A uniform electron gas has an electron localisation function (ELF) of exactly one half everywhere. Many people therefore expect the converse: where ELF stays near one half, the electrons form something like a uniform gas. Oganesson, element 118, is a good place to test this.

ELF compares two kinetic energy densities:

$$\mathrm{ELF}=\frac{1}{1+(D/D_0)^2},\qquad D=\tau-\tau_W .$$

Here $\tau$ is the kinetic energy density of the electrons, and $\tau_W$ is the part that the slope of the electron density $\rho$ alone would demand. $D_0\propto\rho^{5/3}$ is the kinetic energy density of a uniform gas with the same local density. In the gas nothing slopes, so $\tau_W=0$ and $D=D_0$.

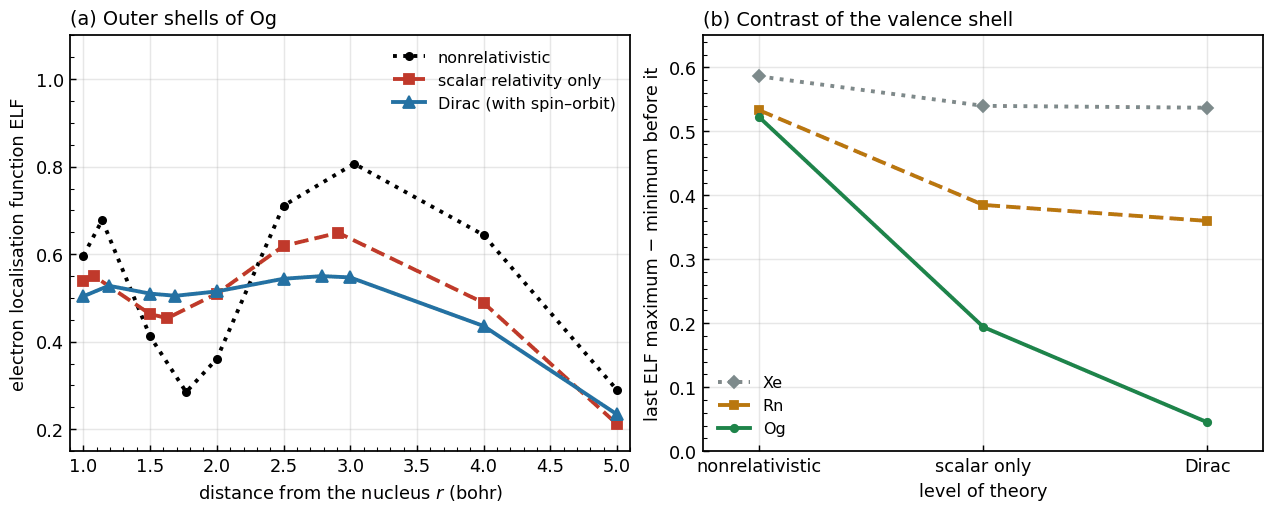

The curves come from density-functional calculations (local density approximation) on single atoms. In panel (a), follow the blue curve from 1 to 3 bohr. It stays close to the gas value, so $D\approx D_0$ carries over from the gas to the atom.

Now follow the black dotted curve, for an imaginary oganesson without relativity, and count how often it passes through one half. At each crossing $D=D_0$ holds exactly, in the middle of a strongly shelled atom. A value of one half fixes one ratio at one point, and says nothing about whether the density is uniform there.

The blue curve meets that condition approximately over a whole range, which is more remarkable. But what is the density doing meanwhile? Between the shallow blue minimum near 1.7 bohr and the maximum near 2.8 bohr, it falls by a factor of 9.6. For a uniform gas, the kinetic energy per electron goes as $\rho^{2/3}$, so the reference $D_0/\rho$ falls by

$$9.6^{2/3}\approx4.5 .$$

Read ELF at the two blue extrema and invert the formula, $D/D_0=\sqrt{1/\mathrm{ELF}-1}$. The ratio goes from about 1.0 to about 0.9. The atom's own $D/\rho$ must therefore fall by about $4.5\times1.0/0.9=5$. The plateau is flat because two steeply falling quantities keep pace with each other.

The contents of $\tau$ differ as well. At the blue maximum, $\tau_W$ makes up 62% of $\tau$, where the gas has none. Of the remainder, $D$, more than half comes from the angular motion of electrons around a nucleus, and a uniform gas has no such centre.

Xenon, a more familiar neighbour, shows what relativity has changed. Panel (b) plots the contrast of the valence shell: the height of the last ELF maximum above the minimum before it. Without relativity, oganesson sits close to radon and not far below xenon. With relativity, xenon's line hardly moves while oganesson's plunges. Compare the two parts of the green descent: the first, from relativity without spin–orbit coupling, is more than twice the second, which spin–orbit coupling adds.

The second part has a traceable origin. Spin–orbit coupling splits the 7p shell into $7p_{1/2}$, with a mean radius of 2.1 bohr, and $7p_{3/2}$, with 3.0 bohr. Putting this splitting into the 7p orbitals alone reproduces about nine tenths of the second drop. Compare red with blue in panel (a) to see the drop at both ends: the maximum sinks by 0.10 and the minimum rises by 0.05. Near the maximum, having two radial shapes instead of one adds to $D$, while a lower density reduces $D_0$; both changes pull ELF down.

The last green point is small enough to depend on details of the model: a relativistic form of the exchange energy moves it from 0.045 to about 0.052. For orbitals with spin–orbit coupling, this ELF is also a definition based on kinetic energy, with no claim about the probability of finding electron pairs.

One thing does carry over from xenon. Outside the last ELF minimum there are still about eight electrons in both atoms, 8.2 in oganesson and 8.4 in xenon, at the full Dirac level. The valence shell has lost most of its outline in ELF, but not its population.

The right-hand side of panel (a) shows the atom's edge. A uniform gas would continue at one half for ever. Find where the blue curve drops through that value for good: from there outwards $D$ exceeds $D_0$, and the two no longer keep pace. For oganesson, "ELF near one half" means a balance between kinetic energies over a limited range of radii, inside an atom whose density is anything but uniform.